\section*{Collisional stability limit for frozen-field flights}

Electrons of density $n$ and mass $m$ share a uniform mean displacement $x$ and mean velocity $v$ against fixed donors. With permittivity $\varepsilon$, the field $qnx/\varepsilon$ accelerates them by $-\omega_p^2x$, where $\omega_p^2=nq^2/(\varepsilon m)$. Uniform displacement adds no pressure gradient (cold plasma). The field is frozen at $x_j$ during step $j$, of length $\Delta t$; flights are exact.

Real collisions occur at constant rate $\nu$ and randomise the direction of the velocity. Null events raise the total event rate to $\Gamma>\nu$ and leave the velocity unchanged.

\subsection*{Wrong attempt}

\textbf{This derivation is wrong.} Events arrive at rate $\Gamma$, so the relaxation rate is taken as
\begin{equation}
r=\Gamma. \label{slip}
\end{equation}
For small $\Gamma\Delta t$ and $\omega_p\Delta t$,
\begin{equation}
\begin{aligned}
x_{j+1}&=\left(1-\tfrac12\omega_p^2\Delta t^2\right)x_j+v_j\Delta t,\\
v_{j+1}&=-\omega_p^2\Delta t\,x_j+(1-\Gamma\Delta t)v_j .
\end{aligned}
\end{equation}
The determinant is $1-\Gamma\Delta t+\frac12\omega_p^2\Delta t^2$ to leading order in each term. Requiring it to be below 1 gives the wrong limit
\begin{equation}
\Delta t<2\Gamma/\omega_p^2 . \label{wrong}
\end{equation}

\subsection*{Symptom and faulty line}

Doubling $\Gamma$ at fixed $\nu$ adds null events, which change no velocity, yet it doubles the limit (\ref{wrong}). The faulty line is (\ref{slip}).

\subsection*{Mended derivation}

The number of events in $\Delta t$ is Poisson distributed with mean $\Gamma\Delta t$. Each event is null with probability $1-\nu/\Gamma$; a real one resets the mean velocity to zero. The surviving fraction of the initial mean velocity is
\begin{equation}
\sum_{k=0}^{\infty}e^{-\Gamma\Delta t}\frac{(\Gamma\Delta t)^k}{k!}\left(1-\frac{\nu}{\Gamma}\right)^k=e^{-\nu\Delta t}.
\end{equation}
Hence $r=\nu$, and $\dot v=-\nu v-\omega_p^2x_j$ during the step. Integrating twice gives
\begin{equation}
\begin{pmatrix}x_{j+1}\\v_{j+1}\end{pmatrix}=
\begin{pmatrix}1-\omega_p^2u&s\\-\omega_p^2s&e^{-g}\end{pmatrix}
\begin{pmatrix}x_j\\v_j\end{pmatrix},
\end{equation}
with $g=\nu\Delta t$, $s=(1-e^{-g})/\nu$ and $u=(\Delta t-s)/\nu$. Its determinant is
\begin{equation}
D=e^{-g}+\frac{\omega_p^2}{\nu^2}\left[1-(1+g)e^{-g}\right]. \label{det}
\end{equation}

Let $S$ be the trace. Both eigenvalues lie inside the unit circle if and only if $D<1$, $1-S+D>0$ and $1+S+D>0$. The second expression equals $\omega_p^2s\Delta t>0$; the third tends to 4 for small steps. The condition $D<1$ remains:
\begin{equation}
1-\frac{g}{e^g-1}<\frac{\nu^2}{\omega_p^2}. \label{full}
\end{equation}
The left side is $g/2$ to leading order, so
\begin{equation}
\boxed{\Delta t<\frac{2\nu}{\omega_p^2}}\qquad(\nu\Delta t,\ \omega_p\Delta t\ll1). \label{right}
\end{equation}
At this limit $\omega_p\Delta t=2\nu/\omega_p$, so the premises require $\nu\ll\omega_p$.

For $\nu\to0$, $D=1+\frac12\omega_p^2\Delta t^2$ and $S^2-4D=\frac14\omega_p^2\Delta t^2(\omega_p^2\Delta t^2-16)$. For $0<\omega_p\Delta t<4$ the eigenvalues are complex, and oscillations grow by $\sqrt{1+\omega_p^2\Delta t^2/2}$ per step.

\subsection*{Size of the error}

A doped-semiconductor model stands in for 4H-SiC at 600 K. It has $n=$ 0.01 nm$^{-3}$ and assumed values $\varepsilon/\varepsilon_0=$ 10, $m/m_e=$ 0.4 and $\nu=$ 10 ps$^{-1}$. The total event rate is set to $\Gamma=$ 30 ps$^{-1}$.

\begin{center}
\begin{tabular}{ll}
Limit & $\Delta t$ (fs)\\ \hline
Wrong, (\ref{wrong}) & 7.54\\
Mended, (\ref{right}) & 2.51\\
Full condition, (\ref{full}) & 2.52
\end{tabular}
\end{center}

The wrong limit is too large by the factor $\Gamma/\nu=$ 3.0. At $\Delta t=$ 5 fs, which it permits, (\ref{det}) gives a growth factor $\sqrt D=$ 1.023 per step. Over 200 steps the modal amplitude is multiplied by 103. Putting $\Gamma$ for $\nu$ in (\ref{det}) predicts 0.9751 per step: decay in place of growth.

With the real collision rate the growth factor rises through 1 at $\Delta t=$ 2.52 fs, whereas with $\Gamma$ put for $\nu$ it is still below 1 at the wrong limit of 7.54 fs; steps between the two marked values are therefore permitted by the wrong limit although the oscillations grow. The curves show $\sqrt D$ from (\ref{det}) against the time step, with $n=$ 0.01 nm$^{-3}$, $\varepsilon/\varepsilon_0=$ 10, $m/m_e=$ 0.4, $\nu=$ 10 ps$^{-1}$ and $\Gamma=$ 30 ps$^{-1}$ held fixed.

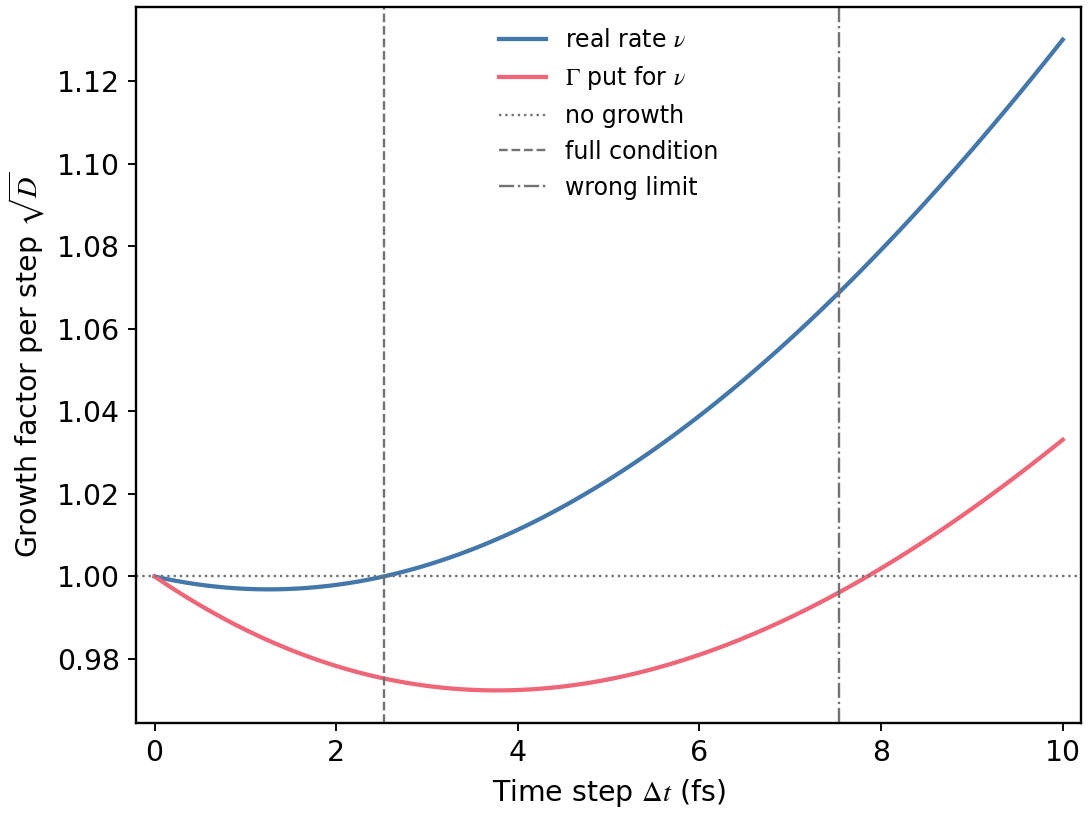

